Dear colleague,

A uniform slab of $^{39}$K atoms, infinite in two directions and of any finite thickness, has no Bose condensate at any temperature above zero. This is Hohenberg's theorem. I derive it for you twice, first from the Bogoliubov inequality and a count of particles in momentum space, then from the free energy of a twisted phase in real space. After that I put in numbers for the slab and set out what each route assumes.

## The model and the claim

Treat the atoms as identical spinless bosons of mass $m$ in a box of volume $V$, with periodic boundary conditions in every direction. For the slab $V=L^2D$, and the thickness $D$ stays fixed as $L$ grows. For a gas in $d$ dimensions $V=L^d$. The field operator is $\psi(\mathbf r)=V^{-1/2}\sum_{\mathbf k}a_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$, with $[a_{\mathbf k},a^\dagger_{\mathbf k'}]=\delta_{\mathbf k\mathbf k'}$. With $\epsilon_{\mathbf k}=\hbar^2k^2/2m$, the grand-canonical Hamiltonian is

$$K=\sum_{\mathbf k}\epsilon_{\mathbf k}a^\dagger_{\mathbf k}a_{\mathbf k}+W-\mu\hat N-\nu\int(\psi+\psi^\dagger)\,dV. \tag{1}$$

Here $\hat N$ is the particle number and $\mu$ the chemical potential. The interaction $W$ is a real function of the particle positions, unchanged by a common translation. I assume it is such that the partition function and the averages used below are finite in every finite box. The last term is a source of strength $\nu>0$, which selects a phase for the field. Averages are taken in the state $\rho=e^{-\beta K}/Z$, with $\beta=1/k_BT$, and the grand potential is $\Omega=-k_BT\ln Z$.

By translation invariance, the density $n=\langle\hat N\rangle/V$ and the amplitude $\phi=\langle\psi\rangle=\langle a_0\rangle/\sqrt V$ do not depend on position. Since $K$ is real in the position representation, $\phi$ is real, the mean current vanishes, and the occupations $n_{\mathbf k}=\langle a^\dagger_{\mathbf k}a_{\mathbf k}\rangle$ obey $n_{\mathbf k}=n_{-\mathbf k}$.

The substitution $\psi\to-\psi$ reverses the sign of $\nu$, so $\Omega$ is even in $\nu$. It is also concave in $\nu$, which enters $K$ linearly. Hence $\phi=-\frac12(\partial\Omega/\partial\nu)/V$ is non-negative for $\nu>0$ and vanishes at $\nu=0$ in a finite box. I therefore define the condensate density by the ordered limits

$$n_0=\lim_{\nu\to0}\ \lim_{L\to\infty}\phi^2, \tag{2}$$

and assume that they exist, with $n$ finite and nonzero. The symbol $n_0$ denotes a density, whereas $n_{\mathbf k}$, used for $\mathbf k\ne0$, is a pure number. The average of $(a_0-\langle a_0\rangle)^\dagger(a_0-\langle a_0\rangle)$ is non-negative, so $\langle a_0^\dagger a_0\rangle\ge V\phi^2$ and $\phi^2\le n$.

Define the thermal wavelength $\lambda$ and a wave number $\kappa$ by

$$\lambda^2=\frac{2\pi\hbar^2}{mk_BT},\qquad \kappa^2=\frac{2m\nu\phi}{n\hbar^2}\le\frac{2m\nu}{\hbar^2\sqrt n}. \tag{3}$$

The last inequality shows that $\kappa$ goes to zero with the source. The first claim is that, in every finite box and for every $\mathbf k\ne0$,

$$n_{\mathbf k}+\frac12\ge\frac{mk_BT}{\hbar^2}\,\frac{\phi^2}{n}\,\frac1{k^2+\kappa^2}. \tag{4}$$

In the limits (2), at fixed $\mathbf k$, this becomes

$$n_{\mathbf k}+\frac12\ge\frac{mk_BT\,n_0}{n\hbar^2k^2}. \tag{5}$$

The second claim is that $n_0=0$ at $T>0$ for $d=1$, for $d=2$ and for the slab.

## First route: the Bogoliubov inequality

### The inequality

Let $|i\rangle$ be the eigenstates of $K$, with eigenvalues $E_i$ and probabilities $p_i=e^{-\beta E_i}/Z$. To each pair of states assign the weight

$$w_{ij}=\frac{p_i-p_j}{E_j-E_i}=\frac\beta2(p_i+p_j)\frac{\tanh x}{x},\qquad x=\frac\beta2(E_j-E_i),$$

with the limiting value $\beta p_i$ when $E_i=E_j$. Since $0<\tanh x/x\le1$, the weights satisfy $0<w_{ij}\le\beta(p_i+p_j)/2$.

For two operators $A$ and $C$, insertion of a complete set of states gives

$$\langle[C,A]\rangle=\sum_{ij}(p_i-p_j)C_{ij}A_{ji}=\sum_{ij}w_{ij}(E_j-E_i)C_{ij}A_{ji}.$$

The weights are positive, so the Cauchy–Schwarz inequality applies to the last sum:

$$|\langle[C,A]\rangle|^2\le\sum_{ij}w_{ij}|A_{ji}|^2\ \sum_{ij}w_{ij}(E_j-E_i)^2|C_{ij}|^2.$$

By the upper bound on $w_{ij}$, the first factor is at most $\frac\beta2\langle AA^\dagger+A^\dagger A\rangle$. The second factor is $\sum_{ij}(p_i-p_j)(E_j-E_i)|C_{ij}|^2$. Because $[K,C]_{ij}=(E_i-E_j)C_{ij}$, this sum equals $\langle[C^\dagger,[K,C]]\rangle$. The result is the Bogoliubov inequality,

$$\tfrac12\langle AA^\dagger+A^\dagger A\rangle\,\langle[C^\dagger,[K,C]]\rangle\ge k_BT\,|\langle[C,A]\rangle|^2. \tag{6}$$

### The three averages

Choose for $A$ the annihilator of one mode, and for $C$ a Fourier component of the density:

$$A=a_{\mathbf k},\qquad C=\int e^{i\mathbf k\cdot\mathbf r}\psi^\dagger\psi\,dV=\sum_{\mathbf q}a^\dagger_{\mathbf q+\mathbf k}a_{\mathbf q}.$$

The first average in (6) is then $n_{\mathbf k}+\frac12$. The commutator on the right is $[C,a_{\mathbf k}]=-a_0$, so its average has squared modulus $V\phi^2$.

For the double commutator, take the terms of $K$ in turn. The operator $C$ conserves particle number and acts as multiplication by a function of the positions, so it commutes with $\hat N$ and with $W$. Its commutator with the kinetic energy is $\sum_{\mathbf q}(\epsilon_{\mathbf q+\mathbf k}-\epsilon_{\mathbf q})a^\dagger_{\mathbf q+\mathbf k}a_{\mathbf q}$, in the order of (6). Commuting with $C^\dagger$ and shifting the summation variable gives

$$\sum_{\mathbf q}(\epsilon_{\mathbf q+\mathbf k}+\epsilon_{\mathbf q-\mathbf k}-2\epsilon_{\mathbf q})\,a^\dagger_{\mathbf q}a_{\mathbf q}=\frac{\hbar^2k^2}{m}\hat N.$$

The source term is $-\nu\sqrt V(a_0+a_0^\dagger)$. Here $[a_0+a_0^\dagger,C]=a_{-\mathbf k}-a^\dagger_{\mathbf k}$, and $[C^\dagger,a_{-\mathbf k}-a^\dagger_{\mathbf k}]=-(a_0+a_0^\dagger)$. The source thus contributes $\nu\sqrt V(a_0+a_0^\dagger)$, whose average is $2\nu V\phi$. Altogether,

$$\langle[C^\dagger,[K,C]]\rangle=V\left(\frac{n\hbar^2k^2}{m}+2\nu\phi\right)=\frac{Vn\hbar^2}{m}(k^2+\kappa^2).$$

Putting the three averages into (6) and cancelling $V$ gives (4).

### Counting the particles

The modes with $\mathbf k\ne0$ together hold at most $V(n-\phi^2)$ particles. The term $\frac12$ in (4) would diverge if summed over all modes, so I sum over $0<k<k_c$, with a cutoff $k_c$ that you may choose freely and then keep fixed. Define

$$M=\frac1V\sum_{0<k<k_c}1,\qquad I=\frac1V\sum_{0<k<k_c}\frac1{k^2+\kappa^2}.$$

The omitted occupations are non-negative, and $mk_BT/\hbar^2=2\pi/\lambda^2$, so (4) gives

$$n-\phi^2\ge\frac{2\pi\phi^2}{n\lambda^2}\,I-\frac M2.$$

Solved for the condensed fraction, this reads

$$\frac{\phi^2}{n}\le\frac{n+M/2}{n+2\pi I/\lambda^2}. \tag{7}$$

Now let $L\to\infty$ at fixed $\nu$. If $\phi$ tends to zero there is nothing to prove. Otherwise $\kappa$ has a positive limit, the summand of $I$ is bounded and continuous, and the sums become integrals with the measure $d^dk/(2\pi)^d$. The mode density $M$ is finite, and in one, two and three dimensions $I$ is

$$I_1=\frac{1}{\pi\kappa}\arctan\frac{k_c}\kappa,\qquad I_2=\frac1{4\pi}\ln\left(1+\frac{k_c^2}{\kappa^2}\right),$$

$$I_3=\frac1{2\pi^2}\left(k_c-\kappa\arctan\frac{k_c}\kappa\right). \tag{8}$$

As $\nu\to0$, both $I_1$ and $I_2$ diverge, and (7) forces $n_0=0$. The integral $I_3$ tends to the finite value $k_c/2\pi^2$, so in three dimensions the right side of (7) stays positive.

In the slab the wave number across the thickness stays discrete, $k_z=2\pi l/D$ with integer $l$. Choose $k_c=2\pi J/D$, with $J$ a positive integer. Each $l$ with $|l|\le J$ contributes a disc of in-plane wave vectors $\mathbf q$, with $q^2<k_c^2-k_z^2$ and measure $q\,dq/2\pi D$. Integration over the discs gives

$$I=\frac1{4\pi D}\sum_{l=-J}^{J}\ln\frac{k_c^2+\kappa^2}{(2\pi l/D)^2+\kappa^2},\qquad M=\frac{\pi J(4J^2-1)}{3D^3}. \tag{9}$$

No term of this sum is negative, and the term $l=0$ equals $I_2/D$. It diverges as $\kappa\to0$, so $n_0=0$ for every finite $D$. This completes the first derivation.

## Second route: the free energy of a twist

### The cost of a twist

Let $\theta(\mathbf r)$ be a real, continuous, piecewise smooth function with the periodicity of the box. The unitary operator

$$U=\exp\left(i\int\theta\,\psi^\dagger\psi\,dV\right)$$

turns the local phase of the field: $U^\dagger\psi U=e^{i\theta}\psi$. The twisted state $U\rho U^\dagger$ has the same eigenvalues as $\rho$ and therefore the same entropy. I write its averages as $\langle\dots\rangle_\theta$.

The twist leaves $W$ and $\hat N$ unchanged. In the kinetic energy, $(\hbar^2/2m)\int\nabla\psi^\dagger\cdot\nabla\psi\,dV$, it replaces $\nabla\psi$ by $e^{i\theta}(\nabla+i\nabla\theta)\psi$. The term linear in $\nabla\theta$ multiplies the mean current, which is zero, and the quadratic term multiplies the density. In the source term, $2\phi$ becomes $2\phi\cos\theta$. The cost $\Delta E=\langle K\rangle_\theta-\langle K\rangle$ is therefore

$$\Delta E=\frac{n\hbar^2}{2m}\int|\nabla\theta|^2dV+2\nu\phi\int(1-\cos\theta)\,dV. \tag{10}$$

### A probe of the twist

Take a real orbital $f(\mathbf r)$ with $\int f^2dV=1$, and let $b=\int f\psi\,dV$, so that $[b,b^\dagger]=1$. Define the Hermitian quadratures $X=b+b^\dagger$ and $B=-i(b-b^\dagger)$. Since $\phi$ is real, $B$ has zero mean in equilibrium, while in the twisted state

$$\langle B\rangle_\theta=2\phi\int f\sin\theta\,dV.$$

Couple this probe to the gas by forming $K'=K-sB/\beta$, with $s$ a real number, and call the resulting grand potential $\Omega'$. I bound $\Omega'$ from both sides.

The Gibbs variational principle says that $\Omega'\le\mathrm{Tr}(\sigma K')-TS(\sigma)$ for any density operator $\sigma$ of entropy $S(\sigma)$. With the twisted state as $\sigma$, it gives

$$\Omega'\le\Omega+\Delta E-k_BT\,s\langle B\rangle_\theta.$$

The Golden–Thompson inequality says that $\mathrm{Tr}\,e^{P+Q}\le\mathrm{Tr}(e^Pe^Q)$ for Hermitian $P$ and $Q$ with finite traces. I assume that $\langle e^{sB}\rangle$ is finite for $s$ in an interval around zero. With $P=-\beta K$ and $Q=sB$, the inequality gives

$$\Omega'\ge\Omega-k_BT\ln\langle e^{sB}\rangle.$$

Eliminating $\Omega'$ between the two bounds leaves

$$s\langle B\rangle_\theta-\ln\langle e^{sB}\rangle\le\beta\,\Delta E. \tag{11}$$

### Small twists

Replace $\theta$ by $t\theta$ and $s$ by $ts$, divide (11) by $t^2$, and let $t\to0$. Because $\langle B\rangle=0$, the logarithm begins with $t^2s^2\langle B^2\rangle/2$. The source term of (10) begins with $t^2\nu\phi\int\theta^2dV$, and $\nu\phi=n\hbar^2\kappa^2/2m$ by (3). For every real $s$, therefore,

$$2\phi s\int f\theta\,dV-\frac{s^2}2\langle B^2\rangle\le\frac{\beta n\hbar^2}{2m}\int\left(|\nabla\theta|^2+\kappa^2\theta^2\right)dV.$$

The left side is largest at $s=2\phi\int f\theta\,dV/\langle B^2\rangle$, where it equals $2\phi^2(\int f\theta\,dV)^2/\langle B^2\rangle$. This gives a lower bound on $\langle B^2\rangle$. An upper bound follows from the identity $B^2+X^2=4b^\dagger b+2$ and from $\langle X^2\rangle\ge0$, namely $\langle B^2\rangle\le4(\langle b^\dagger b\rangle+\frac12)$. The two together yield

$$\langle b^\dagger b\rangle+\frac12\ge\frac{mk_BT}{\hbar^2}\,\frac{\phi^2}{n}\,\frac{\left(\int f\theta\,dV\right)^2}{\int\left(|\nabla\theta|^2+\kappa^2\theta^2\right)dV}. \tag{12}$$

Both the orbital and the twist are still yours to choose. Take first $f=\theta=\sqrt{2/V}\cos(\mathbf k\cdot\mathbf r)$ with $\mathbf k\ne0$. Then $b=(a_{\mathbf k}+a_{-\mathbf k})/\sqrt2$. Translation invariance removes the cross terms in $\langle b^\dagger b\rangle$, which equals $(n_{\mathbf k}+n_{-\mathbf k})/2=n_{\mathbf k}$. The last fraction in (12) is $1/(k^2+\kappa^2)$. This is (4) again, with the same coefficient.

### The theorem without a sum over modes

Take now a cylinder of radius $r_0$ that passes through the slab, with volume $v=\pi r_0^2D$. Let $f=1/\sqrt v$ inside it and $f=0$ outside. This orbital is one member of an orthonormal basis for the cylinder, and the occupations of that basis add up to $nv$. Hence $\langle b^\dagger b\rangle\le nv$.

Let $\theta$ equal 1 in the cylinder and fall to 0 at a larger radius $r_1<L/2$, beyond which it stays zero. Then $(\int f\theta\,dV)^2=v$, and $\int\theta^2dV$ is at most the volume $v_1$ inside $r_1$. With $\Gamma=\int|\nabla\theta|^2dV$, inequality (12) becomes

$$\frac{\phi^2}{n}\le\frac{\lambda^2}{2\pi}\left(n+\frac1{2v}\right)\left(\Gamma+\kappa^2v_1\right). \tag{13}$$

Between the two radii choose $\theta=\ln(r_1/r)/\ln(r_1/r_0)$, where $r$ is the distance from the axis. Its gradient integral is

$$\Gamma=\frac{D}{\ln^2(r_1/r_0)}\int_{r_0}^{r_1}\frac{2\pi r\,dr}{r^2}=\frac{2\pi D}{\ln(r_1/r_0)}.$$

Take the limits (2) with both radii fixed. The term $\kappa^2v_1$ disappears, and

$$\frac{n_0}{n}\le\left(n+\frac1{2v}\right)\frac{D\lambda^2}{\ln(r_1/r_0)}. \tag{14}$$

The left side does not depend on $r_1$, which may now be as large as you like. Hence $n_0=0$ in the slab.

For $d=2$ the same argument holds with the factor $D$ omitted. For $d=1$ the cylinder becomes the interval $|x|<r_0$, and a linear fall on both sides gives $\Gamma=2/(r_1-r_0)$, which also tends to zero. For $d=3$ it becomes a ball. By the Dirichlet principle, the smallest $\Gamma$ then belongs to the harmonic profile, $\theta\propto1/r-1/r_1$, and equals $4\pi r_0r_1/(r_1-r_0)$. This exceeds $4\pi r_0$ for every $r_1$, so the right side of (13) stays positive. This completes the second derivation.

## Your slab: from three dimensions to two

In (12), a twist of wave number $k$ costs as much in gradient energy as in source energy when $k=\kappa$. I therefore call $\ell=1/\kappa$ the pinning length. The crossover is governed by its ratio to the thickness, through $y=\kappa D=D/\ell$. Separating the term $l=0$ in (9) and pairing $l$ with $-l$ gives

$$2\pi DI=\ln\frac{2\pi J}{y}+2\ln\frac{J^J}{J!}+\left(J+\tfrac12\right)\ln\left[1+\frac{y^2}{(2\pi J)^2}\right]-\sum_{l=1}^J\ln\left[1+\frac{y^2}{(2\pi l)^2}\right]. \tag{15}$$

Let $J$ grow at fixed $y$. By Stirling's formula the second term is $2J-\ln2\pi J$, up to order $1/J$. The third term is itself of order $1/J$. By Euler's product for the hyperbolic sine, the sum tends to $\ln[\sinh(y/2)/(y/2)]$, with a remainder of the same order. Thus $2\pi DI=2J-\ln[2\sinh(y/2)]+O(1/J)$, or

$$I=\frac{k_c}{2\pi^2}-\frac{\kappa}{4\pi}-\frac{\ln\left(1-e^{-\kappa D}\right)}{2\pi D}+O\!\left(\frac1{JD}\right). \tag{16}$$

The first two terms are those of the bulk integral (8), expanded for $\kappa\ll k_c$. The third term is the part of the finite-thickness effect that survives as $J\to\infty$. For $\ell\ll D$ it falls off as $e^{-D/\ell}/2\pi D$, and the integral has its three-dimensional form up to the remainder in (16). For $\ell\gg D$ it grows as $\ln(\ell/D)/2\pi D$, which is the two-dimensional divergence.

As conditions for $^{39}$K, take $m$ = 38.9637 amu, $T$ = 100 nK and $n$ = 10 µm$^{-3}$, with $\mu$ adjusted to hold that density. The thermal wavelength is then 0.884 µm. For $D$ = 4 µm and $J$ = 2, the cutoff is $k_c$ = 3.14 µm$^{-1}$ and the mode density is $M$ = 0.491 µm$^{-3}$. The table gives the slab integral from (9), the bulk integral from (8), and the bound (7) for the slab.

| $\kappa D$ | $\ell$ (µm) | $2\pi DI$, slab | $2\pi DI_3$, bulk | Upper bound on $\phi^2/n$ |
|---|---|---|---|---|
| 4 | 1 | 2.34 | 2.39 | 0.953 |
| 1 | 4 | 3.90 | 3.53 | 0.911 |
| 0.1 | 40 | 6.22 | 3.95 | 0.855 |
| 0.001 | 4000 | 10.8 | 4.00 | 0.761 |

In the first row the two integrals differ by 2.38 percent. Further down, the bulk column stays below its limit $k_cD/\pi$ = 4, while the slab column gains about $\ln10$ for each factor of ten in $\ell$ between the last two rows.

The plot below shows both integrals, multiplied by $2\pi D$, against the pinning length for $D$ = 4 µm and $J$ = 2. They nearly coincide for $\ell\ll D$ and part near $\ell=D$. Beyond that the bulk curve levels off at $k_cD/\pi$, while the slab curve joins the straight line given by the first two terms of (15), the logarithm whose unlimited growth forces $n_0=0$.

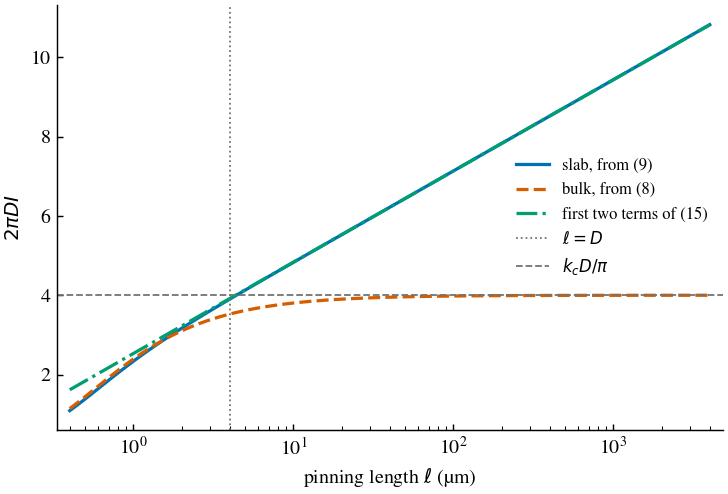

The bound (7) falls to one half when $2\pi I=\lambda^2(n+M)$. For $y\ll1$ the last two terms of (15) are of order $y^2$. Dropping them and solving for the pinning length gives

$$\ell_{1/2}=\frac1{k_c}\left(\frac{J!}{J^J}\right)^2\exp\left[D\lambda^2(n+M)\right]. \tag{17}$$

Since $I$ increases with $\ell$, the condensed fraction is at most one half for every longer pinning length. At the same temperature, density and cutoff, three thicknesses give the following values.

| $D$ (µm) | $J$ | $nD\lambda^2$ | $\ell_{1/2}$ (m) |
|---|---|---|---|
| 2 | 1 | 15.6 | 3.67 |
| 4 | 2 | 31.3 | 1.43 × 10⁷ |
| 8 | 4 | 62.6 | 1.06 × 10²⁰ |

Each of these lengths exceeds one metre, so $y\ll1$ holds in all three cases. The exponent in (17) contains $nD\lambda^2$, the number of atoms in a column of cross-section $\lambda^2$ through the slab. The bound goes to zero for every thickness, but in these three cases the thicker slab needs the longer pinning length to bring it down to one half.

## What each route assumes

**Both routes** assume thermal equilibrium at $T>0$. The right side of (4) is proportional to $T$, so neither says anything about the ground state. Both use the kinetic energy $\hbar^2k^2/2m$, which supplies the $k^2$ in the denominator, and a finite mean density. Both require an interaction that depends on positions and hence commutes with the local density. Its strength, sign and range do not appear in the bounds; they enter through the premise that the averages and limits exist.

Both also use definition (2), with $L\to\infty$ taken before $\nu\to0$ and with $D$ fixed. If you let $D\to\infty$ first, at fixed $k_c$ and $\kappa$, the sum (9) becomes $I_3$ and the divergence is lost. In a finite box without a source, $\phi=0$ and (4) is trivially true, so it places no limit on the occupation of the lowest mode of such a box.

**The first route** needs the Boltzmann form of the probabilities, the Cauchy–Schwarz inequality, and finite values of the three averages in (6). It needs no condition on the mean current, because the terms linear in $\mathbf q$ cancel in the double commutator. To pass from (4) to the theorem it uses the particle count and a fixed cutoff. It makes no use of uniform density: a real bounded potential $u(z)$ across the slab commutes with $C$, so (4) and (7) still hold with $n$ and $\phi$ read as averages over the thickness.

**The second route** needs the Gibbs variational principle, the Golden–Thompson inequality and a finite $\langle e^{sB}\rangle$ near $s=0$, which is a stronger premise than a finite $\langle B^2\rangle$. It uses the vanishing of the mean current in (10), and translation invariance to identify $\langle b^\dagger b\rangle$ with $n_{\mathbf k}$. It reaches the theorem without (6), without a momentum cutoff and without a sum over modes, since the finite mean number of atoms in one cylinder replaces the particle count. The functions $f$ and $\theta$ that lead to (14) are independent of $z$, so (14) too survives a potential $u(z)$, with the same averages over the thickness.

The two final bounds have the same form. As $\ell\to\infty$, the right side of (7) behaves as $(n+M/2)D\lambda^2/\ln(\ell/D)$. In (14) the inverse volume $1/v$ takes the place of the mode density $M$, and the ratio $r_1/r_0$ takes the place of $\ell/D$. In each, a finite numerator is divided by a logarithm that grows without limit, and the condensate density of the infinite slab is zero.

With best wishes